## Lattice parameter and strain compensation by interstitial oxygen and substitutional carbon

An interstitial oxygen atom that pushes its neighbours outward expands the silicon lattice, and a substitutional carbon atom that draws its neighbours inward contracts it. For dilute impurities the two effects add:

$$\frac{\Delta a}{a}=\beta_{\mathrm O}[\mathrm O_i]+\beta_{\mathrm C}[\mathrm C_s],\qquad \beta_{\mathrm O}>0,\quad \beta_{\mathrm C}<0 .$$

The derivation below obtains this law from elasticity, expresses each coefficient through the forces that an impurity exerts, and finds the composition at which the mean dilatation vanishes.

### Premises and conventions

1. The host is a cubic crystal in linear elasticity with uniform stiffness $C_{ijkl}$, compliance $S_{ijkl}$ and bulk modulus $K>0$. Strains are small, and terms of second order in strain are dropped.
2. The surface is free of traction. The doped and the pure crystal are compared at the same temperature.
3. The impurities are isolated $\mathrm O_i$ and $\mathrm C_s$. Other defects are absent.
4. Each impurity is represented by a body force density $\mathbf f(\mathbf x)$ acting on the host, confined to a small region inside the crystal. It has zero resultant and zero torque. The force distributions of different impurities do not overlap, and none depends on the presence of the others. This is the meaning of "dilute" here.
5. The force distribution of $\mathrm C_s$ has the tetrahedral symmetry of a lattice site. That of $\mathrm O_i$ has a threefold axis along the bond in which the oxygen sits. The four bond directions, along the body diagonals of the cube, are equally populated unless stated otherwise.
6. The forces of $\mathrm O_i$ are expansive and those of $\mathrm C_s$ contractive, in the sense that the trace of the dipole tensor defined below is positive for oxygen and negative for carbon.

Tensile stress and expansion count as positive. Repeated indices are summed. Square brackets denote the number of impurities per unit volume of the unstrained crystal. The mean lattice parameter $a$ is defined by $V=n a^3$, where $V$ is the crystal volume and $n$ the number of cubic cells.

### From lattice parameter to volume

An $\mathrm O_i$ atom occupies no lattice site, and a $\mathrm C_s$ atom replaces one silicon atom on its site. Neither adds or removes a cell, so the doped crystal can be compared with a pure crystal of the same $n$. Then

$$1+\frac{\Delta a}{a}=\left(1+\frac{\Delta V}{V}\right)^{1/3},$$

and to first order

$$\frac{\Delta a}{a}=\frac{1}{3}\frac{\Delta V}{V}. \tag{1}$$

The volume change follows from the displacement $\mathbf u$ at the surface. With the outward normal $\mathbf n$ and the divergence theorem,

$$\Delta V=\oint u_i n_i\,dS=\int \partial_i u_i\,dV=V\,\bar\varepsilon_{ii}, \tag{2}$$

where $\bar\varepsilon_{ij}$ is the volume average of the strain $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$. The task is therefore to find the mean strain.

### Mean stress produced by internal forces

Let $\mathbf f$ now be the sum of the force densities of all impurities. The host stress is $\sigma_{ij}=C_{ijkl}\varepsilon_{kl}$, and equilibrium with a free surface requires

$$\partial_k\sigma_{ik}+f_i=0\ \text{ in the crystal},\qquad \sigma_{ik}n_k=0\ \text{ on its surface}. \tag{3}$$

The product rule gives

$$\partial_k(\sigma_{ik}x_j)=(\partial_k\sigma_{ik})x_j+\sigma_{ij}=-f_i x_j+\sigma_{ij}.$$

Integrate over the crystal. The left side becomes the surface integral of $\sigma_{ik}n_k x_j$, which vanishes by the free-surface condition. Hence

$$\int\sigma_{ij}\,dV=\int f_i x_j\,dV=\sum_m P^{(m)}_{ij},\qquad P^{(m)}_{ij}=\int f^{(m)}_i x_j\,dV. \tag{4}$$

The tensor $P^{(m)}_{ij}$ is the elastic dipole of impurity $m$. Two of its properties follow from premise 4:

- Shifting the origin by $\mathbf d$ changes $P_{ij}$ by $-d_j\int f_i\,dV$, which is zero because the resultant force is zero. The dipole does not depend on where the impurity sits.
- The antisymmetric part of $P_{ij}$ is proportional to the torque, which is zero. The dipole is symmetric.

Because the compliance is uniform, it can be taken outside the volume average:

$$\bar\varepsilon_{ij}=S_{ijkl}\,\frac1V\sum_m P^{(m)}_{kl}. \tag{5}$$

The positions of the impurities have dropped out. The mean strain depends on how many impurities of each kind and orientation there are, and not on their arrangement within the crystal.

### Cubic symmetry and the bulk modulus

Taking the trace of (5) requires the tensor $S_{iikl}$. It is symmetric in $k$ and $l$ and is invariant under the rotations of the cube. The twofold rotations about the cube axes reverse the sign of each off-diagonal component, so these components vanish. The threefold rotations interchange the diagonal components, so these are equal. Therefore $S_{iikl}=\kappa\,\delta_{kl}$.

The constant follows from a hydrostatic stress $\sigma_{kl}=s\,\delta_{kl}$. By the definition of the bulk modulus it produces the dilatation $s/K$, while the compliance gives $3\kappa s$. Thus

$$S_{iikl}=\frac{\delta_{kl}}{3K},\qquad K=\frac{C_{11}+2C_{12}}{3}. \tag{6}$$

The second relation follows from a uniform expansion $\varepsilon_{kl}=e\,\delta_{kl}$. Each normal stress is then $(C_{11}+2C_{12})e$, while the dilatation is three times $e$.

Inserting (6) into the trace of (5) and using (2) gives

$$\frac{\Delta V}{V}=\frac{1}{3K}\,\frac1V\sum_m \mathrm{tr}\,P^{(m)}. \tag{7}$$

One impurity thus changes the crystal volume by

$$\Omega=\frac{\mathrm{tr}\,P}{3K}, \tag{8}$$

its relaxation volume.

### Check on an elastic ball

Equation (8) can be tested on a case that is solvable directly. Take an isotropic ball of radius $R$ with Lamé constants $\lambda$ and $\mu$, for which $K=\lambda+\tfrac23\mu$. Let the radial displacement be

$$u(r)=b\,r\,(c-r^2),$$

with constants $b$ and $c$. The radial stress is

$$\sigma_{rr}=(\lambda+2\mu)u'+\frac{2\lambda u}{r}=b\left[(3\lambda+2\mu)c-(5\lambda+6\mu)r^2\right].$$

It vanishes at $r=R$ if

$$c=\frac{5\lambda+6\mu}{3\lambda+2\mu}\,R^2.$$

The divergence of the displacement is $b(3c-5r^2)$. The displacement has no curl, so the body force that maintains it is

$$f_r=-(\lambda+2\mu)\frac{d}{dr}\,b(3c-5r^2)=10\,b(\lambda+2\mu)\,r.$$

Its dipole trace is

$$\mathrm{tr}\,P=\int_0^R f_r\,r\,4\pi r^2\,dr=8\pi b(\lambda+2\mu)R^5 .$$

The surface displacement gives the volume change independently:

$$\Delta V=4\pi R^2u(R)=4\pi bR^3(c-R^2)=\frac{8\pi b(\lambda+2\mu)R^5}{3\lambda+2\mu}.$$

Since $K=\lambda+\tfrac23\mu$, this equals the volume change that (8) gives for this dipole trace, in both factor and sign.

### Dipoles of carbon and oxygen

For carbon, the symmetry argument used for $S_{iikl}$ applies again, because the tetrahedral group contains the same twofold and threefold rotations. The dipole is

$$P^{\mathrm C}_{ij}=\tfrac13\,(\mathrm{tr}\,P^{\mathrm C})\,\delta_{ij}.$$

For oxygen in a bond along the unit vector $\mathbf q$, a symmetric tensor with a threefold axis along $\mathbf q$ has the form

$$P^{\mathrm O}_{ij}=A\,\delta_{ij}+B\,q_iq_j,\qquad \mathrm{tr}\,P^{\mathrm O}=A\,\delta_{ii}+B .$$

The four bond directions are

$$\tfrac{1}{\sqrt3}(1,1,1),\quad \tfrac{1}{\sqrt3}(1,-1,-1),\quad \tfrac{1}{\sqrt3}(-1,1,-1),\quad \tfrac{1}{\sqrt3}(-1,-1,1).$$

Every diagonal component of $q_iq_j$ is $1/3$. Each off-diagonal component is $+1/3$ for two directions and $-1/3$ for the other two. With equal populations,

$$\langle q_iq_j\rangle=\tfrac13\,\delta_{ij},\qquad \langle P^{\mathrm O}_{ij}\rangle=\tfrac13(\mathrm{tr}\,P^{\mathrm O})\,\delta_{ij}. \tag{9}$$

The mean dipole density is then isotropic. A cubic crystal responds to it with an isotropic mean strain, so the crystal remains cubic on average.

### The linear law

In (7), the sum over impurities divided by $V$ is the concentration of each kind times its dipole trace. Together with (1) this gives

$$\boxed{\frac{\Delta a}{a}=\beta_{\mathrm O}[\mathrm O_i]+\beta_{\mathrm C}[\mathrm C_s],\qquad \beta_s=\frac{\mathrm{tr}\,P^{s}}{9K}=\frac{\Omega_s}{3}} \tag{10}$$

where $s$ stands for O or C. The coefficients have the dimension of a volume. Because $K$ is positive, premise 6 fixes their signs: $\beta_{\mathrm O}>0$ and $\beta_{\mathrm C}<0$.

Counting impurities per volume of the strained crystal would multiply each concentration by $1-\Delta V/V$ to first order. This alters $\Delta a/a$ in second order in the concentrations, so (10) is unaffected at the order retained.

### The compensation condition

Write $\beta_{\mathrm C}=-|\beta_{\mathrm C}|$ and set (10) to zero:

$$\beta_{\mathrm O}[\mathrm O_i]-|\beta_{\mathrm C}|[\mathrm C_s]=0 .$$

For $[\mathrm O_i]>0$ the solution is

$$\boxed{\frac{[\mathrm C_s]}{[\mathrm O_i]}=\rho,\qquad \rho=\frac{\beta_{\mathrm O}}{|\beta_{\mathrm C}|}=\frac{\mathrm{tr}\,P^{\mathrm O}}{|\mathrm{tr}\,P^{\mathrm C}|}} \tag{11}$$

The bulk modulus cancels from the ratio. At any other composition, (10) can be written as

$$\frac{\Delta a}{a}=|\beta_{\mathrm C}|\left(\rho[\mathrm O_i]-[\mathrm C_s]\right). \tag{12}$$

The bracket is the amount of carbon by which the crystal falls short of compensation. A positive bracket means a lattice larger than that of the pure crystal, and a negative one means a smaller lattice.

Three consequences delimit what compensation achieves.

**The local strain remains.** If the strain vanished everywhere, the stress would vanish too, and (3) would require $\mathbf f=0$ everywhere. The forces of separate oxygen and carbon atoms are not zero and do not overlap, so they cannot cancel point by point. Condition (11) removes the mean dilatation and leaves the strain field around each impurity.

**The totals matter.** Since (5) contains no positions, (11) applies to concentrations averaged over the whole crystal, even if these vary from place to place.

**Carbon cannot cancel a shear.** Suppose the four bond directions, in the order listed above, hold the fractions $w_1,\dots,w_4$ of the oxygen, with unit sum. The trace of $P^{\mathrm O}$ is the same for each direction, so (10) and (11) continue to hold for the mean dilatation. The shear components of the mean strain need not vanish. With $\sigma_{xy}=2C_{44}\varepsilon_{xy}$,

$$\bar\varepsilon_{xy}=\frac{B[\mathrm O_i]}{6C_{44}}\,(w_1-w_2-w_3+w_4). \tag{13}$$

Carbon contributes nothing to (13) because its dipole has no off-diagonal components. For equal fractions the bracket is zero.

### Use of a reference crystal

Let a sample and a reference crystal have strains $e_1$ and $e_0$ relative to pure silicon, each given by (10). Their lattice parameters satisfy

$$\frac{a_1-a_0}{a_0}=\frac{1+e_1}{1+e_0}-1=\frac{e_1-e_0}{1+e_0}\simeq e_1-e_0 , \tag{14}$$

where the last form keeps first order. A comparison with the reference therefore gives the sample's strain relative to pure silicon after $e_0$ has been added to the measured difference.

If it is known about the reference that both concentrations lie below a bound $N$, the signs in (10) confine $e_0$. Dropping the carbon term can only raise the expression, and dropping the oxygen term can only lower it. Hence

$$-|\beta_{\mathrm C}|N<e_0<\beta_{\mathrm O}N. \tag{15}$$

The interval has the width $(\beta_{\mathrm O}+|\beta_{\mathrm C}|)N$. Knowledge of both concentrations replaces it by the value from (10).

### Numerical illustration: a float-zone reference crystal

Consider a model float-zone reference crystal in which both impurities lie below $N=$ 10¹⁶ cm$^{-3}$. Its concentrations are given as $[\mathrm O_i]=$ 8 × 10¹⁵ cm$^{-3}$ and $[\mathrm C_s]=$ 3 × 10¹⁵ cm$^{-3}$. The assumed model parameters are a bulk modulus $K=$ 100 GPa, dipole traces of +22 eV for oxygen and −40 eV for carbon, and a pure-crystal lattice parameter of 0.54 nm. The results belong to this model.

Equation (10) gives the coefficients

- $\beta_{\mathrm O}=$ 3.92 × 10⁻²⁴ cm$^{3}$,
- $\beta_{\mathrm C}=$ −7.12 × 10⁻²⁴ cm$^{3}$.

The oxygen contributes a strain of 3.13 × 10⁻⁸ and the carbon a strain of −2.14 × 10⁻⁸. Their sum is

$$e_0=\beta_{\mathrm O}[\mathrm O_i]+\beta_{\mathrm C}[\mathrm C_s],$$

with the value 9.97 × 10⁻⁹. It is positive, so the lattice is larger than that of the pure model crystal, by 5.38 × 10⁻⁶ pm in the lattice parameter.

With the bound $N$ alone, (15) would place $e_0$ between −7.12 × 10⁻⁸ and 3.92 × 10⁻⁸. The value found lies inside this interval.

The compensation ratio from (11) is $\rho=$ 0.550. At the given oxygen concentration the mean dilatation vanishes for

$$[\mathrm C_s]=\rho[\mathrm O_i],$$

which is 4.40 × 10¹⁵ cm$^{-3}$. The crystal falls short of this by 1.40 × 10¹⁵ cm$^{-3}$ of carbon. The compensating concentration also lies below $N$, so a crystal of this model can meet the purity bound and have zero mean dilatation at the same time.

The plot below shows the strain (10) against the carbon concentration up to $N$ for three oxygen concentrations: zero, the given 8 × 10¹⁵ cm$^{-3}$, and $N$, with $K=$ 100 GPa and the dipole traces held fixed. Each line falls with the same slope $\beta_{\mathrm C}$, and more oxygen shifts it upward, which moves its zero to a higher carbon concentration. At the given oxygen concentration, the reference crystal lies to the left of the zero, where the lattice is still expanded.

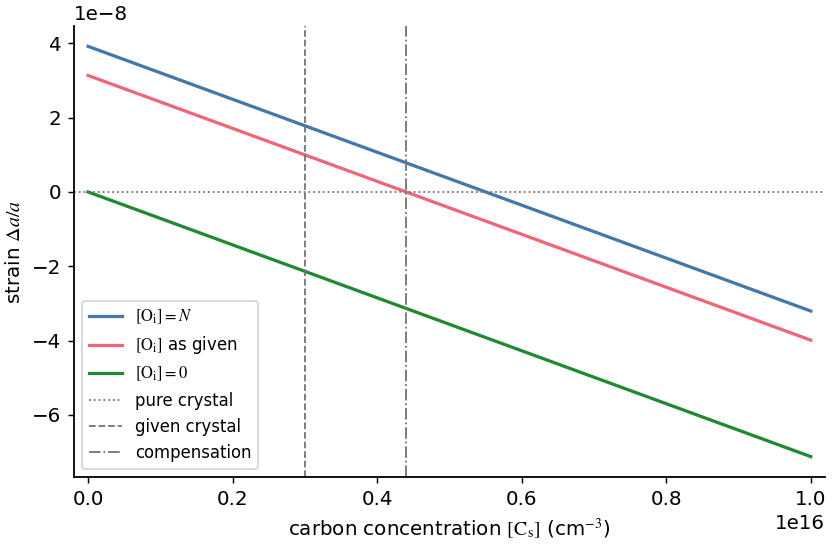

